\section*{The small-bow assumption in the distortion of a chucked wafer}

\textbf{Result under examination.} A thin film bends a free wafer into the axisymmetric shape $w(r)$. Clamped flat without friction, the wafer keeps the radial displacement
\begin{equation}
u_{\rm flat}(r)=-\frac{h}{6}\,\frac{dw}{dr}. \tag{1}
\end{equation}
The assumption studied here is that the bow is small compared with the thickness $h$, so that bending does not stretch the mid-plane.

\subsection*{Premises and conventions}

\begin{itemize}
\item The wafer is an isotropic, linearly elastic Kirchhoff plate of thickness $h$, radius $R$, Young's modulus $E$ and Poisson ratio $\nu$. The stress normal to the plate is neglected in its elastic law.
\item The film lies on the face $z=+h/2$, with $z$ and $w$ positive towards the film side. It carries an isotropic force per length $f(r)$, positive in tension. Its thickness and the change of $f$ with wafer strain are neglected.
\item The free wafer bears no transverse load. Slopes $\varphi=dw/dr$ satisfy $\varphi^2\ll1$.
\item $u$ is the radial mid-plane displacement from the flat, film-free wafer, with the centre fixed. A prime means $d/dr$.
\end{itemize}

Stiffnesses: $C=Eh/(1-\nu^2)$ and $D=Eh^3/[12(1-\nu^2)]=Ch^2/12$.

\subsection*{Where the assumption enters}

Mid-plane strains:
\begin{equation}
\varepsilon_r=u'+\tfrac12\varphi^2,\qquad \varepsilon_\theta=\frac{u}{r}. \tag{2}
\end{equation}
Resultants of wafer and film together:
\begin{equation}
N_r=C(\varepsilon_r+\nu\varepsilon_\theta)+f,\quad
N_\theta=C(\varepsilon_\theta+\nu\varepsilon_r)+f,\quad
M_r=-D\left(\varphi'+\nu\frac{\varphi}{r}\right)+\frac{fh}{2}. \tag{3}
\end{equation}
In-plane balance is $(rN_r)'=N_\theta$. Moment balance, combined with transverse balance, gives for the free wafer
\begin{equation}
D\left[\frac{(r\varphi)'}{r}\right]'=\frac h2 f'+N_r\varphi. \tag{4}
\end{equation}
The free edge requires $N_r(R)=0$ and $M_r(R)=0$.

\textbf{Flat state.} Here $\varphi=0$. The frictionless chuck supplies whatever moment is needed but no in-plane force, so
\begin{equation}
C\left[\frac{(ru)'}{r}\right]'=-f',\qquad
C\left(u'+\nu\frac ur\right)_{R}=-f(R). \tag{5}
\end{equation}

\textbf{Free state, small bow.} Drop the product $N_r\varphi$ in (4):
\begin{equation}
D\left[\frac{(r\varphi)'}{r}\right]'=\frac h2 f',\qquad
D\left(\varphi'+\nu\frac{\varphi}{r}\right)_{R}=\frac h2 f(R). \tag{6}
\end{equation}
Since $C=12D/h^2$, the function $-(h/6)\varphi$ satisfies both parts of (5). Two solutions regular at $r=0$ differ by $Ar$, and the edge condition gives $(1+\nu)A=0$. This proves (1).

The assumption therefore enters through the free shape. The flat state has $\varphi=0$, so (5) is unchanged when the terms $\tfrac12\varphi^2$ and $N_r\varphi$ are restored.

\subsection*{First correction for a uniform film}

Let $f$ be constant. The small-bow solution of (6) is
\begin{equation}
\varphi_0=\kappa r,\qquad \kappa=\frac{6(1-\nu)f}{Eh^2},\qquad
u_{\rm flat}=-\frac h6\,\kappa r. \tag{7}
\end{equation}

\textbf{Step 1: stretching caused by the bow.} Eliminating $u$ from (2) gives $\varepsilon_r-(r\varepsilon_\theta)'=\tfrac12\varphi^2$. Insert the inverse of (3) and $N_\theta=(rN_r)'$; the constant $f$ cancels:
\begin{equation}
\frac{(r^3N_r')'}{r}=-\frac{Eh}{2}\varphi^2 . \tag{8}
\end{equation}
With $\varphi=\kappa r$, regularity at the centre and $N_r(R)=0$,
\begin{equation}
N_r=\frac{Eh\kappa^2}{16}\,(R^2-r^2). \tag{9}
\end{equation}

\textbf{Step 2: change of slope.} Write $\varphi=\varphi_0+\varphi_1$. To third order in $\kappa$, (4) becomes
\begin{equation}
\left[\frac{(r\varphi_1)'}{r}\right]'=K(R^2r-r^3),\qquad
K=\frac{3(1-\nu^2)\kappa^3}{4h^2}. \tag{10}
\end{equation}
Two integrations, regular at the centre, give
\begin{equation}
\varphi_1=K\left(\frac{R^2r^3}{8}-\frac{r^5}{24}\right)+br. \tag{11}
\end{equation}
The edge condition $\varphi_1'+\nu\varphi_1/r=0$ at $R$ fixes
\begin{equation}
b=-\frac{(2+\nu)KR^4}{12(1+\nu)}. \tag{12}
\end{equation}

\textbf{Step 3: corrected rule.} Let $B=w(R)-w(0)$ be the bow and $\rho=r/R$. At leading order $\kappa R^2=2B$, which suffices inside the correction. Then
\begin{equation}
\varphi=\kappa r\left[1-g(\rho)\frac{B^2}{h^2}\right],\qquad
g(\rho)=\frac{1-\nu^2}{8}\left[\frac{2(2+\nu)}{1+\nu}-3\rho^2+\rho^4\right]. \tag{13}
\end{equation}
Eliminating $\kappa$ with (7), to order $B^2/h^2$,
\begin{equation}
\boxed{\,u_{\rm flat}(r)=-\frac h6\,\frac{dw}{dr}\left[1+g(\rho)\frac{B^2}{h^2}\right]\,} \tag{14}
\end{equation}
The function $g$ falls from the centre to the edge:
\begin{equation}
g(0)=\frac{(1-\nu)(2+\nu)}{4},\qquad g(1)=\frac{1-\nu}{4}. \tag{15}
\end{equation}
Both values are positive for $0\le\nu<1/2$. Stretching reduces the free slope but not the flat-state displacement, so (1) underestimates the magnitude of the distortion.

\textbf{If the bow is the measured quantity.} Integrating (13) over the radius gives
\begin{equation}
\frac{\kappa R^2}{2}=B\left[1+\bar g\frac{B^2}{h^2}\right],\qquad
\bar g=2\int_0^1\rho\,g\,d\rho=\frac{(1-\nu)(17+5\nu)}{48}, \tag{16}
\end{equation}
and hence
\begin{equation}
|u_{\rm flat}(R)|=\frac{hB}{3R}\left[1+\bar g\frac{B^2}{h^2}\right]. \tag{17}
\end{equation}

\subsection*{Size for a silicon wafer with a tensile nitride film}

Data: $h$ = 775 $\mu$m, $B$ = 100 $\mu$m, $R$ = 150 mm. The uniform tensile film makes its own side concave, so $B>0$ and $u_{\rm flat}$ points inwards.

For the isotropic model plate, take $\nu$ from the Voigt averages of the cubic constants:
\begin{equation}
K_V=\frac{C_{11}+2C_{12}}{3},\quad
G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\quad
\nu=\frac{3K_V-2G_V}{2(3K_V+G_V)}. \tag{18}
\end{equation}
The compiled values $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa (Oses 2018) give $\nu$ = 0.218.

The expansion parameter is $B^2/h^2$ = 0.0166. The table lists the relative correction $gB^2/h^2$ and the inward displacement that (1) misses, $(hB/3R)\,\rho\,gB^2/h^2$ at leading order.

\begin{center}
\begin{tabular}{ccc}
$r/R$ & relative correction (\%) & missed displacement (nm)\\
\hline
1/4 & 0.686 & 0.295\\
1/2 & 0.586 & 0.504\\
3/4 & 0.450 & 0.582\\
1 & 0.326 & 0.561
\end{tabular}
\end{center}

\begin{itemize}
\item Towards the centre the relative correction rises to 0.722\%, although the displacement itself tends to zero.
\item From the bow, the small-bow estimate of the edge displacement is $hB/(3R)$ = 172.2 nm. Equation (17) gives 173.1 nm, a relative increase of 0.491\%.
\item This increase differs from the edge entry in the table because (17) starts from the measured bow, whereas (14) starts from the measured local slope.
\end{itemize}

\textbf{Scaling.} At fixed $h$ and $\nu$ the relative correction grows as $B^2$ and does not depend on $R$. By (14) and (15), it reaches a chosen fraction $\delta$ at the edge when
\begin{equation}
B=2h\sqrt{\frac{\delta}{1-\nu}}. \tag{19}
\end{equation}
For $\delta$ = 1\% the leading correction gives $B$ = 175 $\mu$m. At the bow considered here, the leading correction to (1) stays below this fraction at every radius.

The plot below shows the leading relative correction $gB^2/h^2$ against the bow at the centre and at the edge, with $h$ = 775 $\mu$m and $\nu$ = 0.218 held fixed. The centre reaches the fraction $\delta$ = 1\% first, at $B$ = 118 $\mu$m, so a limit that is to hold at every radius is set there and not by (19).

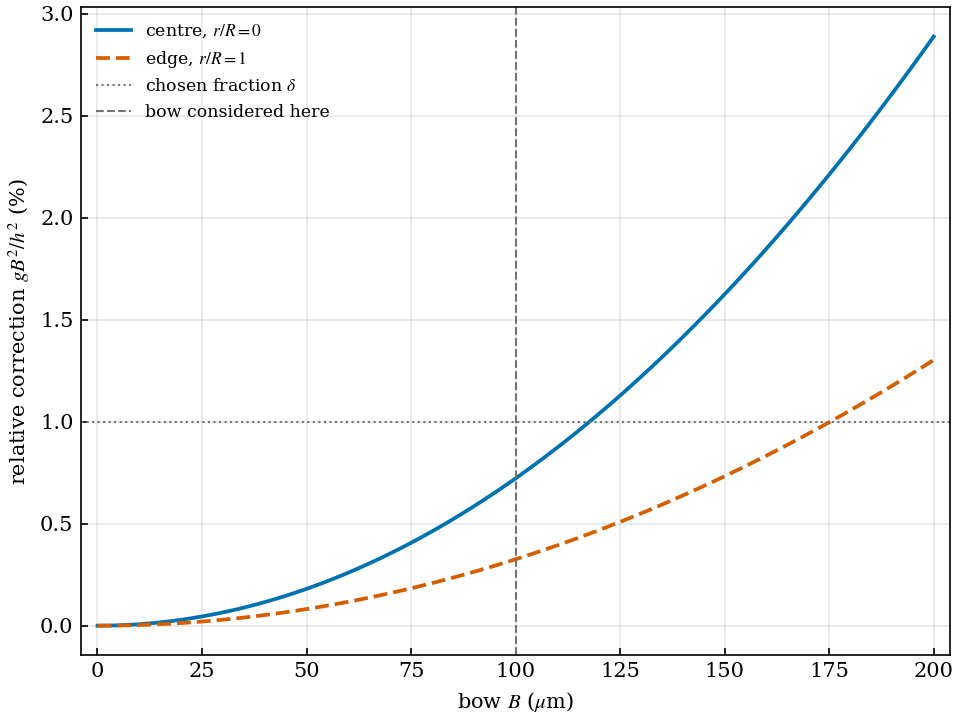

